\section*{Problem and conventions}

A cavity has a flat opening $O$ of area $A_0$ and a wall $W$ of finite area $A_w$. Precursor molecules enter through the opening during a dose of atomic layer deposition. Two quantities are required: the mean number $\nu$ of wall collisions that a non-reacting molecule makes before it escapes, and the probability $S$ that a molecule which reacts with probability $s$ per collision is captured before it escapes. $S$ is called the effective sticking of the opening. The premises are as follows.

\begin{enumerate}
\item Molecules fly in straight lines between surfaces and do not collide with each other.
\item Entry points are uniformly distributed over $O$. Entry directions follow the cosine law: the probability of a direction within the solid angle $d\Omega$ at angle $\theta$ to the inward normal is $\cos\theta\,d\Omega/\pi$.
\item At each wall collision the molecule reacts with the same probability $s$, independently of its past. Otherwise it leaves the point of impact by the cosine law about the local normal.
\item A molecule that reaches $O$ from inside has escaped and is not counted again.
\item There are an integer $k\ge 1$ and a number $\varepsilon>0$ such that a non-reacting molecule leaving any wall point escapes within $k$ flights with probability at least $\varepsilon$.
\end{enumerate}

The wall is piecewise smooth, so that a normal exists except on edges of zero area. It may be curved, bent or re-entrant.

\section*{(a) The flight kernel and its symmetry}

Let a molecule leave the point $y$ by the cosine law. An area element $dA_x$ at distance $r$ subtends the solid angle $\cos\theta_x\,dA_x/r^2$ at $y$. The probability of landing on it is therefore $K(x,y)\,dA_x$, with
\begin{equation}
K(x,y)=V(x,y)\,\frac{\cos\theta_x\cos\theta_y}{\pi r^2}.
\label{kernel}
\end{equation}
Here $V=1$ if the straight line from $y$ to $x$ runs inside the cavity, and $V=0$ otherwise. Exchanging $x$ and $y$ changes nothing, so $K(x,y)=K(y,x)$.

A flight that starts at a wall point $x$ ends either on the wall or on the opening. The landing probabilities add up to one:
\begin{equation}
\int_{W} K(y,x)\,dA_y+\int_{O} K(y,x)\,dA_y=1 .
\label{closure}
\end{equation}
For a function $f$ on the wall, define
\begin{equation}
(Kf)(x)=\int_W K(x,y)f(y)\,dA_y,\qquad e(x)=\int_O K(x,y)\,dA_y .
\label{defs}
\end{equation}
By the symmetry of $K$, equation (\ref{closure}) becomes
\begin{equation}
e=1-K1 ,
\label{e}
\end{equation}
where $1$ denotes the constant function. The function $e(x)$ has two meanings. It is the probability of direct escape from $x$, and, by its definition, it also describes the arrival at $x$ of molecules from the opening. This double meaning carries the proof.

\section*{(b) The sum rule}

Take $s=0$. Let $p_n(x)\,dA_x$ be the probability that an entering molecule makes an $n$th wall collision and makes it on $dA_x$. The entry points have the density $1/A_0$, and each later collision follows from the preceding one by one flight. Hence
\begin{equation}
p_1=\frac{e}{A_0},\qquad p_{n+1}=Kp_n,\qquad p_n=\frac{K^{n-1}e}{A_0}.
\label{pn}
\end{equation}
Inserting (\ref{e}) makes the sum over the first $M$ collisions telescope:
\begin{equation}
\sum_{n=1}^{M}p_n=\frac{1}{A_0}\sum_{n=1}^{M}\left(K^{n-1}1-K^{n}1\right)=\frac{1-K^{M}1}{A_0}.
\label{telescope}
\end{equation}

The remainder must vanish. By the symmetry of $K$, $(K^n1)(x)$ is the probability that a non-reacting molecule leaving $x$ makes at least $n$ further wall collisions. Premise 5 gives $K^k1\le 1-\varepsilon$. Since $K$ is non-negative, it preserves inequalities between functions, and repeated application gives
\begin{equation}
K^n1\le(1-\varepsilon)^{\lfloor n/k\rfloor}\;\longrightarrow\;0\qquad(n\to\infty).
\label{decay}
\end{equation}
Thus the expected number of collisions per unit wall area is $\sum_n p_n=1/A_0$ at every point of the wall, whatever its depth or orientation. If $N$ is the number of wall collisions of one molecule, then $\int_W p_n\,dA$ is the probability of $N\ge n$, and the sum of these probabilities is the mean of $N$. Integration over the wall yields
\begin{equation}
\boxed{\;\nu=\langle N\rangle=\sum_{n=1}^{\infty}\int_W p_n\,dA=\frac{A_w}{A_0}\;}
\label{sumrule}
\end{equation}

\section*{(c) Effective sticking}

Now let $0<s<1$. A molecule reaches its $n$th collision only if it has not reacted in the $n-1$ earlier ones. The expected number of collisions per unit wall area is then $\varphi(x)/A_0$, with
\begin{equation}
\varphi=\sum_{n=1}^{\infty}(1-s)^{n-1}K^{n-1}e,\qquad \varphi=e+(1-s)K\varphi .
\label{phi}
\end{equation}
Every collision leads to reaction with probability $s$, and a molecule reacts at most once. Therefore
\begin{equation}
S=\frac{s}{A_0}\int_W\varphi\,dA .
\label{S}
\end{equation}
The terms in (\ref{phi}) are non-negative and do not exceed those for $s=0$, whose sum is 1. Hence $0\le\varphi\le1$, and
\begin{equation}
S\le s\,\frac{A_w}{A_0}=s\nu .
\label{upper}
\end{equation}

For a lower bound, put $\delta=1-\varphi$. Subtracting the second equation in (\ref{phi}) from $1=e+K1$ gives
\begin{equation}
\delta=K1-(1-s)K\varphi=K\delta+sK\varphi .
\label{delta}
\end{equation}
Inserting this equation into its own right-hand side $M-1$ times gives
\begin{equation}
\delta=K^M\delta+s\sum_{n=1}^{M}K^n\varphi .
\label{iterated}
\end{equation}
Since $0\le\delta\le1$, the first term lies between 0 and $K^M1$ and vanishes as $M\to\infty$ by (\ref{decay}). With $\varphi\le1$ there remains
\begin{equation}
0\le\delta(x)\le s\,m(x),\qquad m(x)=\sum_{n=1}^{\infty}(K^n1)(x).
\label{m}
\end{equation}
The function $m(x)$ is the mean number of further wall collisions of a non-reacting molecule that leaves $x$. It is finite: summing (\ref{decay}) in groups of $k$ terms gives
\begin{equation}
m(x)\le\frac{k}{\varepsilon}-1 .
\label{mbound}
\end{equation}
Let $\bar m$ be the average of $m$ over the wall area. Equations (\ref{S}), (\ref{upper}) and (\ref{m}) combine to
\begin{equation}
\boxed{\;s\,\frac{A_w}{A_0}\,(1-s\bar m)\;\le\;S\;\le\;s\,\frac{A_w}{A_0}\;}
\label{bounds}
\end{equation}
For a fixed cavity, $S/(s\nu)\to1$ as $s\to0$. At finite $s$, the condition $s\bar m\ll1$ is sufficient for $S\approx sA_w/A_0$.

\section*{(d) How the condition is related to $s\nu$}

The number $\bar m$ is tied to the spread of $N$. Each molecule with $N$ collisions contributes $\sum_{n=1}^{N}(n-1)=N(N-1)/2$ to the sum of $n-1$ over its collisions. Averaging with (\ref{pn}) and (\ref{e}) gives
\begin{equation}
\frac{\langle N(N-1)\rangle}{2}=\frac{1}{A_0}\int_W\sum_{n=1}^{\infty}(n-1)\left(K^{n-1}1-K^n1\right)dA=\frac{1}{A_0}\int_W m\,dA=\nu\bar m .
\label{second}
\end{equation}
The second step is summation by parts; its boundary term vanishes because the decay in (\ref{decay}) is geometric. Since $\langle N^2\rangle\ge\nu^2$, it follows that $2\nu\bar m+\nu\ge\nu^2$, or
\begin{equation}
\bar m\ge\frac{\nu-1}{2},\qquad s\nu\le 2s\bar m+s .
\label{relation}
\end{equation}
If $s$ and $s\bar m$ are both small, $s\nu$ is small too. The converse does not follow from (\ref{relation}), and part (f) gives a case in which a small $s\nu$ is not enough.

\section*{(e) Check on a spherical cavity}

Let a plane cut a sphere of radius $a_s$. The cavity is the part whose wall extends from polar angle $\alpha$ to $\pi$, and the flat opening is the disc of radius $a_s\sin\alpha$. A chord of length $r$ makes the angle $\theta$ with the normal at both ends, where $\cos\theta=r/(2a_s)$. Equation (\ref{kernel}) then reduces to the constant $K=1/(4\pi a_s^2)$. The areas are
\begin{equation}
A_w=2\pi a_s^2(1+\cos\alpha),\qquad A_0=\pi a_s^2\sin^2\alpha ,
\label{sphereareas}
\end{equation}
and the probability of escape in one flight is the same from every wall point:
\begin{equation}
p=1-\frac{A_w}{4\pi a_s^2}=\frac{1-\cos\alpha}{2}.
\label{p}
\end{equation}
The first collision is certain, because a straight line between two points of the flat opening stays in its plane. Each further collision has probability $1-p$. The mean number of collisions is therefore
\begin{equation}
\nu=\sum_{n=1}^{\infty}(1-p)^{n-1}=\frac1p=\frac{2}{1-\cos\alpha}=\frac{A_w}{A_0},
\label{spherenu}
\end{equation}
in agreement with (\ref{sumrule}). With reaction,
\begin{equation}
S=\sum_{n=1}^{\infty}s\,[(1-s)(1-p)]^{n-1}=\frac{s}{s+p-sp}.
\label{sphereS}
\end{equation}
Its expansion begins with $s\nu(1-s\bar m)$, where $\bar m=(1-p)/p$, in agreement with (\ref{bounds}).

\section*{(f) Numerical illustration: a deep rectangular trench}

The trench has width $w=100$ nm and depth $d=3000$ nm. It is treated as infinitely long, so that it has no end walls.

\textbf{Reduction to the cross-section.} Let $\rho$ be the distance between two points in the cross-section, $l$ their separation along the trench, and $\beta_x,\beta_y$ the angles between the projected flight and the normals. Then $r^2=\rho^2+l^2$ and $\cos\theta=(\rho/r)\cos\beta$ at each end. Integrating (\ref{kernel}) over $l$ gives
\begin{equation}
\cos\beta_x\cos\beta_y\int_{-\infty}^{\infty}\frac{\rho^2\,dl}{\pi(\rho^2+l^2)^2}=\frac{\cos\beta_x\cos\beta_y}{2\rho}.
\label{kernel2}
\end{equation}
This kernel is again symmetric and normalised, so parts (a) to (d) hold with areas replaced by lengths of the cross-section. Hence
\begin{equation}
\nu=\frac{2d+w}{w}=1+\frac{2d}{w}=61.
\label{trenchnu}
\end{equation}

\textbf{Escape in one flight.} By (\ref{kernel2}) the projected angle $\beta$ has the density $\frac12\cos\beta$. From a sidewall point at depth $z$, the opening covers the angles from $\arctan(z/w)$ to $\pi/2$, so that
\begin{equation}
e(z)=\frac12\left(1-\frac{z}{\sqrt{w^2+z^2}}\right).
\label{ez}
\end{equation}
This decreases with $z$. On the bottom, $e$ is a concave function of position, with its smallest value $w/(2\sqrt{w^2+d^2})$ at the corners. That value exceeds $e(d)$, because $\sqrt{w^2+d^2}-d<w$. Premise 5 therefore holds with $k=1$ and $\varepsilon=e(d)$, and (\ref{mbound}) gives $\bar m\le 1/e(d)-1=3602$.

\textbf{Low reaction probability.} For an assumed $s=0.00001$, the simple product is $s\nu=0.0006100$. The bounds (\ref{bounds}) with this limit on $\bar m$ give
\begin{equation}
0.0005880\le S\le 0.0006100.
\label{lowS}
\end{equation}

\textbf{Higher reaction probability.} For an assumed $s=0.001$, equation (\ref{phi}) is solved by panels. Each sidewall is divided into $n_p=60$ panels of height $h=d/n_p$, with upper edges at $z_i=ih$, $i=0,\dots,n_p-1$. The bottom is one panel. On each panel $\varphi$ is replaced by a constant, and the equation is averaged over the panel. By mirror symmetry both sidewalls have the same values $\varphi_i$.

With $G(u)=\sqrt{w^2+u^2}$, the kernel between opposite sidewalls is $w^2/(2G^3)=G''/2$, where $u$ is the difference in depth. Averaging this kernel and (\ref{ez}) gives the fractions from sidewall panel $i$ to panel $j$ opposite, to the opening and to the bottom:
\begin{align}
F_{ij}&=\frac{G(z_i-z_j+h)+G(z_i-z_j-h)-2G(z_i-z_j)}{2h},\\
e_i&=\frac12-\frac{G(z_i+h)-G(z_i)}{2h},\\
b_i&=\frac12-\frac{G(d-z_i)-G(d-z_i-h)}{2h}.
\end{align}
By symmetry of the kernel, the bottom sends the fraction $(2h/w)b_i$ to the two panels at level $i$. The rest, $e_b=1-(2h/w)\sum_i b_i=[G(d)-d]/w$, goes to the opening. With $q=1-s$, the bottom value is
\begin{equation}
\varphi_b=e_b+q\,\frac{2h}{w}\sum_j b_j\varphi_j ,
\label{phib}
\end{equation}
and its insertion into the sidewall equations leaves the linear system
\begin{equation}
\sum_j\left(\delta_{ij}-qF_{ij}-q^2\frac{2h}{w}b_ib_j\right)\varphi_j=e_i+q\,e_b\,b_i ,
\label{system}
\end{equation}
where $\delta_{ij}$ is the Kronecker symbol. Equation (\ref{S}) becomes
\begin{equation}
S=s\left(\frac{2h}{w}\sum_i\varphi_i+\varphi_b\right).
\label{panelS}
\end{equation}
For $q=1$ the bracket reproduces $\nu=61$. For $s=0.001$ the result is
\begin{equation}
S=0.0509,\qquad\text{compared with}\qquad s\nu=0.0610.
\label{highS}
\end{equation}
With 30 panels per sidewall instead of 60, $S$ agrees within 2 percent. The effective sticking lies 17 percent below $s\nu$, a relative deficit larger than $s\nu$ itself. In this trench the mean number of collisions is $A_w/A_0=61$, while the approximation $S\approx sA_w/A_0$ is secured by $s\bar m\ll1$ and not by $sA_w/A_0\ll1$ alone.

The solution of (\ref{system}) gives the collision density $\varphi$ along the sidewall, plotted at the centres of selected panels for $s=0.001$, $w=100$ nm and $d=3000$ nm, together with the first collisions $e(z)$ from (\ref{ez}) and the value 1 for non-reacting molecules. First collisions are concentrated near the opening, so that deep in the trench almost all collisions follow earlier ones. Reaction on the way lowers $\varphi$ to 0.78 in the deepest sidewall panel, and this depletion places $S$ below $s\nu$.

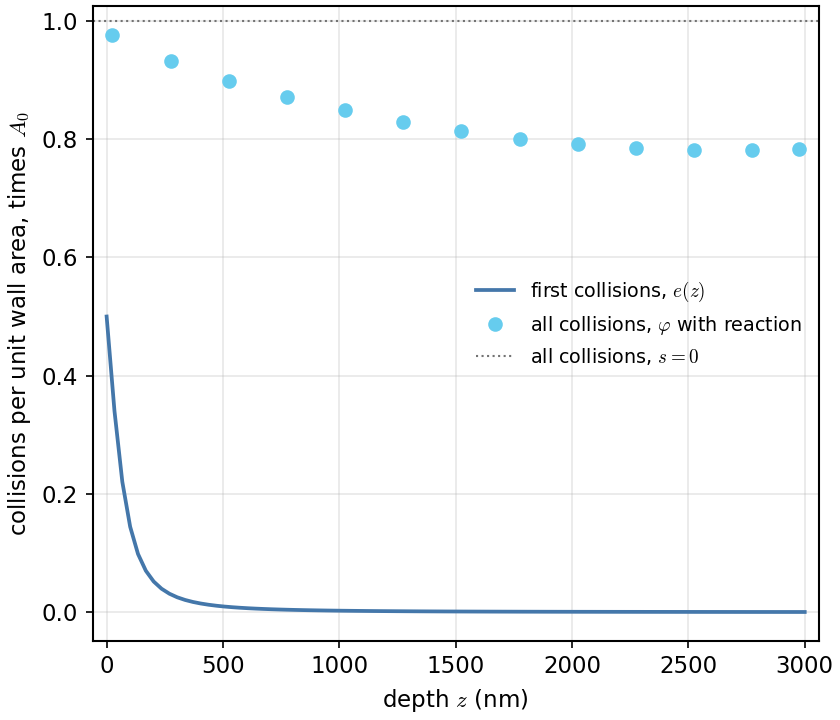

